# Weighing $\alpha$ with a magnetic shielding curve

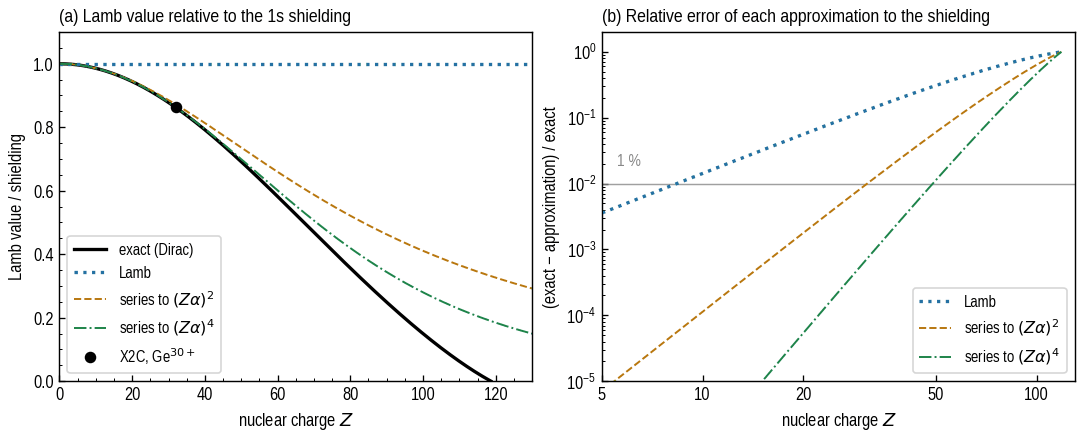

The black curve in (a) is the nonrelativistic (Lamb) shielding of a nucleus divided by the Dirac result for 1s electrons, without electron repulsion. The value of the fine-structure constant $\alpha$ is hidden in its shape.

## From the end of the curve

Where the black curve meets the axis, the Dirac shielding diverges. For a point nucleus with a point magnetic dipole, the radial integrals behave near the nucleus as $\int r^{2\gamma-2}\,dr$, with $\gamma=\sqrt{1-(Z\alpha)^2}$. They diverge once $\gamma$ falls to $1/2$, so the endpoint has $Z\alpha=\sqrt{3}/2=0.866$. I read $Z=119\pm1$:

$$\frac{1}{\alpha}=\frac{119\pm1}{0.866}=137\pm1.$$

A real nucleus has a finite size, which removes this divergence.

## From the beginning

Light nuclei give a second estimate. In (b), read the charge $Z_1$ at which the blue dotted curve crosses the 1 % line. There the shielding is $1/0.99$ times the Lamb value, and its leading expansion gives

$$1+\tfrac{97}{36}(Z_1\alpha)^2\approx\frac{1}{0.99},\qquad \frac{1}{\alpha}\approx\frac{Z_1}{0.061}.$$

An error of 0.3 in $Z_1$ shifts $1/\alpha$ by 5. Within that margin, your reading should reproduce the endpoint value.